# The average sign as a free-energy difference, and the exponential cost of fermion sampling

## Conventions and statement of the result

A Monte Carlo calculation draws configurations with a probability proportional to their weight. When some weights are negative, as they are for electron paths, configurations are drawn with the absolute value of the weight, and the sign is carried along as a factor. The mean of this sign sets the number of samples needed for a given error bar.

Take $N$ electrons of one spin state in a volume $V$ at temperature $T$, with $\beta=1/k_BT$. A configuration $x$ has a real weight $w(x)$, and $\int dx$ includes sums over discrete variables. An observable is represented by a real function $A(x)$. The partition function, its unsigned counterpart and the thermal average are

$$Z=\int w\,dx,\qquad Z_{\rm abs}=\int |w|\,dx,\qquad \mathcal A=\frac1Z\int A\,w\,dx .$$

We require $Z>0$ and a finite $Z_{\rm abs}$. The sign is $s=w/|w|=\pm1$, and angle brackets denote averages with the probability density $|w|/Z_{\rm abs}$. The free energies per particle and their difference are

$$f=-\frac{\ln Z}{\beta N},\qquad f_{\rm abs}=-\frac{\ln Z_{\rm abs}}{\beta N},\qquad \Delta f=f-f_{\rm abs}.$$

The result has three parts. First, the average sign is

$$\langle s\rangle=\frac{Z}{Z_{\rm abs}}=e^{-\beta N\Delta f},\qquad \Delta f\ge0. \tag{1}$$

Second, its estimate from $M$ independent samples has the relative standard error

$$\epsilon_s=\frac{1}{\langle s\rangle}\sqrt{\frac{1-\langle s\rangle^2}{M}}. \tag{2}$$

Third, in the limit of many samples, a standard error $\delta$ in $\mathcal A=\langle As\rangle/\langle s\rangle$ takes

$$M=\frac{\sigma_A^2}{\delta^2}\,e^{2\beta N\Delta f},\qquad \sigma_A^2=\langle (A-\mathcal A)^2\rangle, \tag{3}$$

where $\sigma_A$ is taken to be finite and nonzero.

### Where the signs come from

Let $R$ collect the electron positions and let $P$ be a permutation of the electrons. Antisymmetry of the wave function gives

$$Z=\frac1{N!}\sum_P \operatorname{sgn}(P)\int dR\,\langle R|e^{-\beta H}|PR\rangle . \tag{4}$$

Let $H$ consist of the kinetic energy and a real potential energy $U$. The path integral writes $e^{-\beta H}$ as a product of $J$ factors and replaces each by the free-particle propagator times $e^{-\beta U/J}$. The free propagator is a Gaussian summed over periodic images, so both parts are positive. A configuration is then a permutation together with a set of paths, and its sign is $s=\operatorname{sgn}(P)$.

Dropping the sign gives the corresponding sum for bosons, which is therefore $Z_{\rm abs}$. With interactions, $Z$ and $Z_{\rm abs}$ mean the sums at the chosen $J$. For $U=0$ the splitting is an identity at every $J$.

## Route 1: reweighting and error propagation

### The sign as a ratio of partition functions

Since $w=s|w|$, the definition of the average gives

$$\langle s\rangle=\frac{\int s|w|\,dx}{Z_{\rm abs}}=\frac{Z}{Z_{\rm abs}} .$$

Inserting $Z=e^{-\beta Nf}$ and $Z_{\rm abs}=e^{-\beta Nf_{\rm abs}}$ turns the ratio into $e^{-\beta N\Delta f}$. The inequality $w\le|w|$ implies $Z\le Z_{\rm abs}$. Hence $0<\langle s\rangle\le1$ and $\Delta f\ge0$, which proves (1).

The same substitution in the thermal average gives

$$\mathcal A=\frac{\int As|w|\,dx}{\int s|w|\,dx}=\frac{\langle As\rangle}{\langle s\rangle}.$$

### The noise in the sign

Draw $M$ independent configurations and form the mean $\bar s=M^{-1}\sum_i s_i$. Because $s^2=1$, one sample has the variance $1-\langle s\rangle^2$. Variances of independent samples add, so

$$\operatorname{Var}(\bar s)=\frac{1-\langle s\rangle^2}{M}.$$

Taking the square root and dividing by $\langle s\rangle$ gives (2). As $\langle s\rangle$ falls toward zero, the noise per sample approaches one while the signal vanishes. Solving (2) for $M$ and using (1) gives

$$M=\frac{e^{2\beta N\Delta f}-1}{\epsilon_s^2}. \tag{5}$$

### The noise in an observable

The estimate of $\mathcal A$ is the ratio $\hat A=\sum_iA_is_i/\sum_is_i$, defined when its denominator is nonzero. Numerator and denominator come from the same samples and are correlated. To keep that correlation, subtract the true value before averaging:

$$\hat A-\mathcal A=\frac{\bar u}{\bar s},\qquad u_i=s_i(A_i-\mathcal A).$$

The new variable has the mean $\langle u\rangle=\langle As\rangle-\mathcal A\langle s\rangle=0$. The sign drops out of its square, so its variance is $\langle u^2\rangle=\sigma_A^2$.

By the central limit theorem, $\sqrt M\,\bar u$ tends to a Gaussian of variance $\sigma_A^2$. By the law of large numbers, $\bar s$ tends to $\langle s\rangle$. Slutsky's theorem, which applies because this limit is a nonzero constant, allows $\bar s$ to be replaced by $\langle s\rangle$ in the ratio. The limiting distribution of $\hat A$ is therefore a Gaussian centred on $\mathcal A$, with the width

$$\delta=\frac{\sigma_A}{\langle s\rangle\sqrt M}.$$

Solving for $M$ and inserting (1) proves (3).

Replacing $\bar s$ by $\langle s\rangle$ requires $\epsilon_s\ll1$. Substituting (3) into (2) gives $\epsilon_s=\sqrt{1-\langle s\rangle^2}\,\delta/\sigma_A$, so a target $\delta\ll\sigma_A$ meets this requirement.

The prefactor can be written as

$$\sigma_A^2=\langle(A-\langle A\rangle)^2\rangle+(\langle A\rangle-\mathcal A)^2 .$$

It is at least the variance of $A$ in the unsigned ensemble, however small the average sign becomes.

## Route 2: counting exchange cycles and counting information

The second route obtains the sign from the statistics of permutations, and the cost from the information that the samples contain.

Take noninteracting electrons of mass $m^*$ in a periodic cube of side $L$. The levels are labelled by triples of integers $\mathbf j$, and their energies obey

$$\beta\varepsilon_{\mathbf j}=b\,|\mathbf j|^2,\qquad b=\frac{\pi\lambda^2}{L^2},\qquad \lambda=\sqrt{\frac{2\pi\hbar^2\beta}{m^*}},$$

where $\lambda$ is the thermal wavelength.

### Weights of the cycles

Every permutation splits into cycles, which are groups of electrons that exchange places around a ring. Integrating over the positions in a cycle of length $l$ joins $l$ propagators in (4) into one trace:

$$c_l=\sum_{\mathbf j}e^{-l\beta\varepsilon_{\mathbf j}}.$$

Let $r_l$ be the number of cycles of length $l$, so that $\sum_l l\,r_l=N$. There are $N!/\prod_l(l^{r_l}r_l!)$ permutations with this pattern, and a cycle of length $l$ is a product of $l-1$ pair swaps. The unsigned weight and the sign of the pattern are therefore

$$W=\prod_l\frac{(c_l/l)^{r_l}}{r_l!},\qquad s=\prod_l(-1)^{(l-1)r_l}.$$

### The mean sign from Poisson statistics

Let the total $N'=\sum_l l\,r_l$ vary, and multiply each weight by $z^{N'}$ with $0<z<1$. The weight then factorizes into Poisson distributions, so the $r_l$ become independent, with means $\nu_l=c_lz^l/l$. Selecting the patterns with $N'=N$ restores the original distribution, because they all share the factor $z^N$.

Write $\mathrm E$ for the average in this enlarged ensemble. A Poisson variable $r$ of mean $\nu$ satisfies $\mathrm E[t^r]=e^{\nu(t-1)}$. Multiplying these expressions over all cycle lengths gives

$$\mathrm E[t^{N'}]=C\,\Xi_+(zt),\qquad \mathrm E[s\,t^{N'}]=C\,\Xi_-(zt),$$

where $C=\exp(-\sum_l\nu_l)$ and, for $\eta=\pm1$,

$$\Xi_\eta(t)=\exp\left(\sum_{l\ge1}\frac{\eta^{\,l-1}c_l\,t^l}{l}\right).$$

In the first average, the coefficient of $t^N$ is the probability that $N'=N$. In the second, it is that probability times the mean sign at this particle number. Call $Z_\eta$ the coefficient of $t^N$ in $\Xi_\eta(t)$. The common factor $Cz^N$ cancels on division, leaving $\langle s\rangle=Z_-/Z_+$.

To identify the coefficients, insert $c_l$ and sum the logarithmic series for each level:

$$\Xi_-(t)=\prod_{\mathbf j}\left(1+te^{-\beta\varepsilon_{\mathbf j}}\right),\qquad \Xi_+(t)=\prod_{\mathbf j}\frac1{1-te^{-\beta\varepsilon_{\mathbf j}}}. \tag{6}$$

Expanding the first product shows that $Z_-$ is the sum of Boltzmann factors over all ways to place $N$ particles with at most one per level. This is the Fermi partition function $Z$. The second product allows any occupation, so $Z_+$ is the Bose partition function $Z_{\rm abs}$.

Every term of $Z_-$ is positive and also occurs in $Z_+$. Hence $0<Z_-/Z_+\le1$, and taking the logarithm gives (1). For $N\ge2$ the Bose sum has additional terms, so $\Delta f>0$.

### The free-energy difference of a large system

Let $N$ grow at fixed temperature and fixed density $n=N/V$, and define $y=n\lambda^3$. The sum over levels becomes an integral:

$$\ln\Xi_\eta(z)=-\eta\,\frac{V}{\lambda^3}\frac4{\sqrt\pi}\int_0^\infty \xi^2\ln\left(1-\eta ze^{-\xi^2}\right)d\xi=\frac V{\lambda^3}\,\eta\operatorname{Li}_{5/2}(\eta z).$$

Here $\operatorname{Li}_\alpha(v)=\sum_{l\ge1}v^l/l^\alpha$ is the polylogarithm, continued analytically to $v<-1$. The Fermi product converges for every $z$, so it is not restricted to $z<1$.

By the equivalence of ensembles for ideal gases, $-\ln Z_\eta=N\ln z_\eta-\ln\Xi_\eta(z_\eta)$ up to terms that grow more slowly than $N$. The fugacity $z_\eta$ is fixed by $N=z\,\partial_z\ln\Xi_\eta$. The limiting free energies per particle then follow from

$$y=\eta\operatorname{Li}_{3/2}(\eta z_\eta),\qquad \beta f_\eta=\ln z_\eta-\frac{\eta\operatorname{Li}_{5/2}(\eta z_\eta)}{y}. \tag{7}$$

For bosons we require $y<\zeta(3/2)$, where $\zeta$ is the Riemann zeta function, so that a root $z_+<1$ exists.

Differentiating (7) gives $d(y\beta f_\eta)/dy=\ln z_\eta$, and $y\beta f_\eta$ vanishes as $y\to0$. The limit $\Delta f_\infty=f_--f_+$ therefore obeys

$$\beta\Delta f_\infty=\frac1y\int_0^y\ln\frac{z_-(y')}{z_+(y')}\,dy' .$$

At equal fugacity, each level holds more bosons than fermions, and both occupations rise with fugacity. Equal densities thus require $z_->z_+$. The integrand is positive, so $\Delta f_\infty>0$ and the average sign decays exponentially with $N$.

### The information in the signs

Each sample is positive with probability $p=(1+\langle s\rangle)/2$ and negative with probability $q=1-p$. If $K$ of the $M$ samples are positive, the log-likelihood of $p$ is, up to a constant,

$$\ell=K\ln p+(M-K)\ln q .$$

The Fisher information is the mean of $-\partial^2\ell/\partial p^2$. Since $K$ has the mean $Mp$, it equals

$$I_p=\frac Mp+\frac Mq=\frac M{pq}.$$

The Cramér–Rao theorem bounds the variance of any locally unbiased estimate, meaning one whose mean follows the true value to first order in the parameters. For a function $g(p)$ the bound is $g'(p)^2/I_p$. With $g=2p-1=\langle s\rangle$ it is

$$\frac{4pq}{M}=\frac{1-\langle s\rangle^2}{M}.$$

The bound is attained when the error of the estimate is proportional to $\partial\ell/\partial p=(K-Mp)/pq$. The estimate $\bar s=[K-(M-K)]/M$ has this property, which proves (2).

### The information about an observable

Assume that $A$ is Gaussian within each sign class, with unknown means $A_\pm$ and known positive variances $v_\pm$. The two classes carry the fractions $p$ and $q$ of the absolute weight, so

$$\mathcal A=\frac{pA_+-qA_-}{p-q}.$$

The log-likelihood is a sum of separate terms for $p$, $A_+$ and $A_-$, which makes the information matrix diagonal. A Gaussian sample supplies the information $1/v_\pm$ about its mean. The three diagonal entries are thus $M/pq$, $Mp/v_+$ and $Mq/v_-$. The derivatives of $\mathcal A$ are

$$\frac{\partial\mathcal A}{\partial p}=\frac{A_--A_+}{\langle s\rangle^2},\qquad \frac{\partial\mathcal A}{\partial A_+}=\frac p{\langle s\rangle},\qquad \frac{\partial\mathcal A}{\partial A_-}=-\frac q{\langle s\rangle}.$$

The Cramér–Rao bound adds the squared derivatives, each divided by its information:

$$\delta^2\ge\frac1{M\langle s\rangle^2}\left[pv_++qv_-+\frac{pq\,(A_+-A_-)^2}{\langle s\rangle^2}\right].$$

The class means differ from the thermal average by $A_+-\mathcal A=-q(A_+-A_-)/\langle s\rangle$ and $A_--\mathcal A=-p(A_+-A_-)/\langle s\rangle$. The bracket therefore equals

$$p\left[v_++(A_+-\mathcal A)^2\right]+q\left[v_-+(A_--\mathcal A)^2\right]=\sigma_A^2 .$$

Inserting (1) gives $M\ge(\sigma_A/\delta)^2e^{2\beta N\Delta f}$. This is (3), now as a lower bound for every locally unbiased estimate. The ratio estimate of Route 1 reaches the bound in the limit of many samples.

## Example: 33 electrons at half the Fermi temperature

Model the conduction electrons of a doped semiconductor as a noninteracting gas with one parabolic valley and one spin state. Take an assumed effective mass of 0.1 electron masses and an assumed density of 10¹⁸ cm⁻³. The Fermi temperature is defined by

$$k_BT_F=\frac12\,\frac{\hbar^2}{m^*}\,(6\pi^2n)^{2/3}$$

and equals 672 K for this model. With 33 electrons at $T=T_F/2$, the temperature is 336 K, the cube has a side of 32.1 nm, and the thermal wavelength is 12.9 nm.

The definitions combine to give

$$y=\frac4{3\sqrt\pi}\left(\frac{T_F}{T}\right)^{3/2},\qquad b=\pi\left(\frac yN\right)^{2/3}.$$

The average sign is thus fixed by $N$ and $T/T_F$, whatever mass and density are assumed. Here $y$ is 2.13, below the value 2.61 of $\zeta(3/2)$, so (7) applies to the large-system limit.

At finite $N$, Cauchy's formula extracts the coefficients of the products (6):

$$Z_\eta=\frac1{2\pi\rho^N}\int_{-\pi}^{\pi}\Xi_\eta(\rho e^{i\phi})\,e^{-iN\phi}\,d\phi .$$

The radius $\rho$ is any positive number for fermions and lies below one for bosons. With energies measured from the lowest level, the model gives these values:

| Quantity | Value |
|---|---|
| Level parameter $b$ | 0.505 |
| Fermi partition function $Z$ | 0.00151 |
| Bose partition function $Z_{\rm abs}$ | 5.54 × 10⁷ |
| Average sign $\langle s\rangle$ | 2.72 × 10⁻¹¹ |
| $\beta\Delta f$ for 33 electrons | 0.737 |
| $\Delta f$ for 33 electrons | 21.3 meV |
| Limit $\beta\Delta f_\infty$ from (7) | 0.753 |

The probability of a positive sample exceeds one half by 1.36 × 10⁻¹¹. By (5), measuring the sign to a relative error of 0.01 takes 1.35 × 10²⁵ independent samples. At an assumed rate of 10⁹ independent samples per second, this takes 1.35 × 10¹⁶ s. By (3), finding an observable to within 0.01 times $\sigma_A$ takes 1.35 × 10²⁵ samples.

At the limiting rate from (7), each added electron multiplies the factor $e^{2\beta N\Delta f_\infty}$ by 4.51, at fixed density and temperature. A sample budget 1000 times larger therefore compensates for an increase in $N$ of 4.59.

The number of samples $M$ that (3) requires for an error of 0.01 times $\sigma_A$ is plotted against $N$ at fixed density for $T=T_F/2$, $T_F$ and $2T_F$, with $\Delta f$ replaced by its limit from (7). On the logarithmic scale each curve is a straight line that steepens on cooling, so a colder gas exhausts one day of sampling at the assumed rate with far fewer electrons. The point is the finite-system result for 33 electrons at $T_F/2$, which lies slightly below the limiting line.

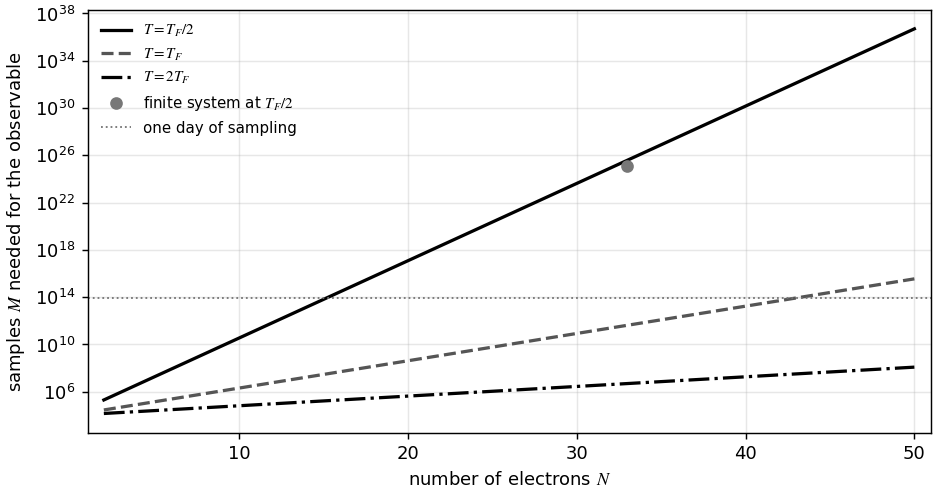

## What each route assumes

**Route 1** uses real weights with $Z>0$ and finite $Z_{\rm abs}$, independent samples, and a finite, nonzero $\sigma_A$. It places no condition on the interaction or on the meaning of a configuration. Equations (1) and (2) hold for every $N$ and $M$. Equation (3) describes the ratio estimate in the limit of many samples, with $\epsilon_s\ll1$. A positive limit of $\Delta f$ at large $N$ is a further premise on this route.

**Route 2** uses noninteracting electrons of one spin state in a periodic cube, sampled as paths with the sign $\operatorname{sgn}(P)$. With the equivalence of ensembles and $y<\zeta(3/2)$, it proves that $\Delta f_\infty$ is positive. Its cost bound assumes independent samples, Gaussian values of $A$ within each sign class, and a locally unbiased estimate built from the sampled pairs $(s,A)$. Under these premises the bound holds at every $M$.

**Both routes** turn (3) into a growth rate through one more premise: $\sigma_A/\delta$ must stay between two powers of $N$. Its logarithm then grows more slowly than $N$, and the sample count in (3) obeys

$$\lim_{N\to\infty}\frac{\ln M}{N}=2\beta\,\Delta f_\infty .$$

Both routes also refer to a chosen set of weights. The expansion of the first product in (6) writes the same $Z$ as a sum of positive terms, and for those weights $\Delta f=0$. The difference $\Delta f$, and with it the exponential cost, is therefore a property of the system together with the representation in which it is sampled.